# Unpolarised light and polarisation aberrations: limits and scaling

## Where the first order cancels

Write the Jones pupil as $J(f)=a_0(f)\,\mathbb 1+\mathbf a(f)\cdot\boldsymbol\sigma$, with Pauli matrices $\boldsymbol\sigma$. Assume polarisation-independent mask diffraction. If image-side field rotation is neglected, light with normalised Stokes vector $\mathbf s$ (in Pauli-axis order), $|\mathbf s|\le1$, and density matrix $\rho=(\mathbb 1+\mathbf s\cdot\boldsymbol\sigma)/2$ gives a pupil pair the weight

$$\mathrm{Tr}[J_1\rho J_2^\dagger]=a_{01}a_{02}^*+\mathbf a_1\cdot\mathbf a_2^*+\mathbf s\cdot\left(a_{02}^*\mathbf a_1+a_{01}\mathbf a_2^*+i\,\mathbf a_2^*\times\mathbf a_1\right).$$

Unpolarised light has $\mathbf s=0$. With $a_0$ fixed, a small $\mathbf a$ then enters in second order. A retarder $e^{i\phi\,\mathbf n\cdot\boldsymbol\sigma/2}$ also has $a_0=\cos(\phi/2)$, whose change is second order too. Polarised light retains the first-order term $i\mathbf s\cdot(\phi_1\mathbf n_1-\phi_2\mathbf n_2)/2$, unless this projection vanishes.

## Restoring the aperture

Take two equal beams in air at angles $\pm\theta$ in the $xz$ plane, with $s=\sin\theta$, $0<\theta<\pi/4$. Fields vary as $e^{-i\omega t}$. The $x$ component of beam 1 has retardance $\Delta$ relative to $y$, split symmetrically; beam 2 has none. Three lengths, $\Delta$, $\lambda$ and image shift $X$, give

$$X/\lambda=F(\delta,s),\qquad \delta=2\pi\Delta/\lambda,\quad 0\le\delta<\pi.$$

The field overlaps are $\cos2\theta$ for $x$ and 1 for $y$. Averaging the two polarisations gives

$$W=\tfrac12\left(\cos2\theta\,e^{i\delta/2}+e^{-i\delta/2}\right)=\cos^2\theta\cos\tfrac\delta2-i\sin^2\theta\sin\tfrac\delta2.$$

The intensity is proportional to $1+V\cos(4\pi sx/\lambda-\chi)$, where

$$V=|W|,\qquad \tan\chi=\tan^2\theta\tan\tfrac\delta2,\qquad X=\frac{\lambda\chi}{4\pi s}.$$

## Regimes

Expanding $V$ and $\chi$, with the other parameter fixed, gives:

| Limit | Contrast $V$ | Phase $\chi$ |
|---|---|---|
| $\delta\to0$ | $\cos^2\theta\,[1-(1-\tan^4\theta)\delta^2/8]$ | $\tan^2\theta\,\delta/2$ |
| $s\to0$ | $(1-s^2)\cos(\delta/2)$ | $s^2\tan(\delta/2)$ |
| $\eta=\cos2\theta\to0$ | $\tfrac12(1+\eta\cos\delta)$ | $\delta/2-\eta\sin\delta$ |
| $\varepsilon=\pi-\delta\to0$ | $\sin^2\theta+\varepsilon^2\cos2\theta/(8\sin^2\theta)$ | $\pi/2-\varepsilon/(2\tan^2\theta)$ |

The third row follows from $W=\tfrac12e^{-i\delta/2}(1+\eta e^{i\delta})$.

## Crossover

Relative to the aberration-free weight,

$$\frac{W}{\cos^2\theta}-1=\left(\cos\tfrac\delta2-1\right)-i\tan^2\theta\sin\tfrac\delta2.$$

The real part starts at $\delta^2$, the imaginary part at $\delta$. Their magnitudes match when

$$\tan(\delta_c/4)=\tan^2\theta.$$

Below $\delta_c$ the aperture-induced linear term is larger; above it the even term is larger. At fixed $\delta$, the crossover aperture is

$$s_c=\sqrt{\frac{\tan(\delta/4)}{1+\tan(\delta/4)}}.$$

## KrF lens model

Use an assumed wavelength of 248 nm, NA 0.50, beams at the pupil edge ($s=\mathrm{NA}$) and $\Delta=$ 5 nm. Then:

- $\delta=$ 0.127 rad.
- The unpolarised shift is 0.834 nm. Pure $x$ and $y$ polarisation give $\mp\Delta/(4s)$, of magnitude 2.50 nm.
- Retardance lowers the unpolarised contrast from 0.750 by a relative 0.178 %.
- The crossover retardance is 50.8 nm; for the stated retardance, the crossover aperture is 0.175.

The model therefore lies on the linear side of the crossover. Unpolarised illumination reduces the shift to 0.334 of its polarised magnitude, but first-order cancellation requires the limit $s\to0$.

Retardance $\Delta$ is varied in the plot of the two terms of $W/\cos^2\theta-1$, with the wavelength fixed at 248 nm and the beams at $s=$ 0.50. The even term starts far below the aperture-induced term but rises more steeply, and overtakes it at 50.8 nm. At the model's 5 nm the aperture-induced term is still clearly the larger.

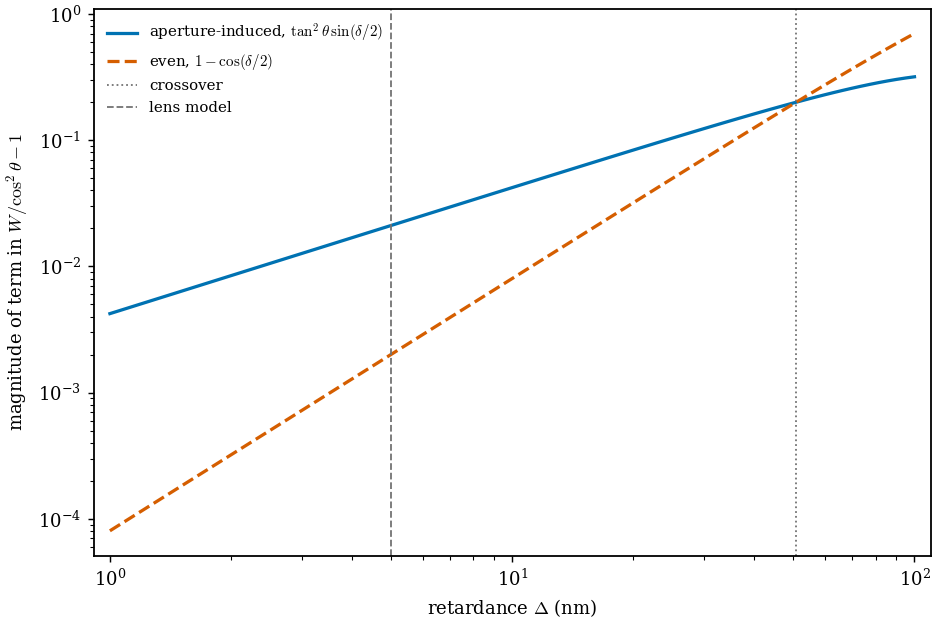

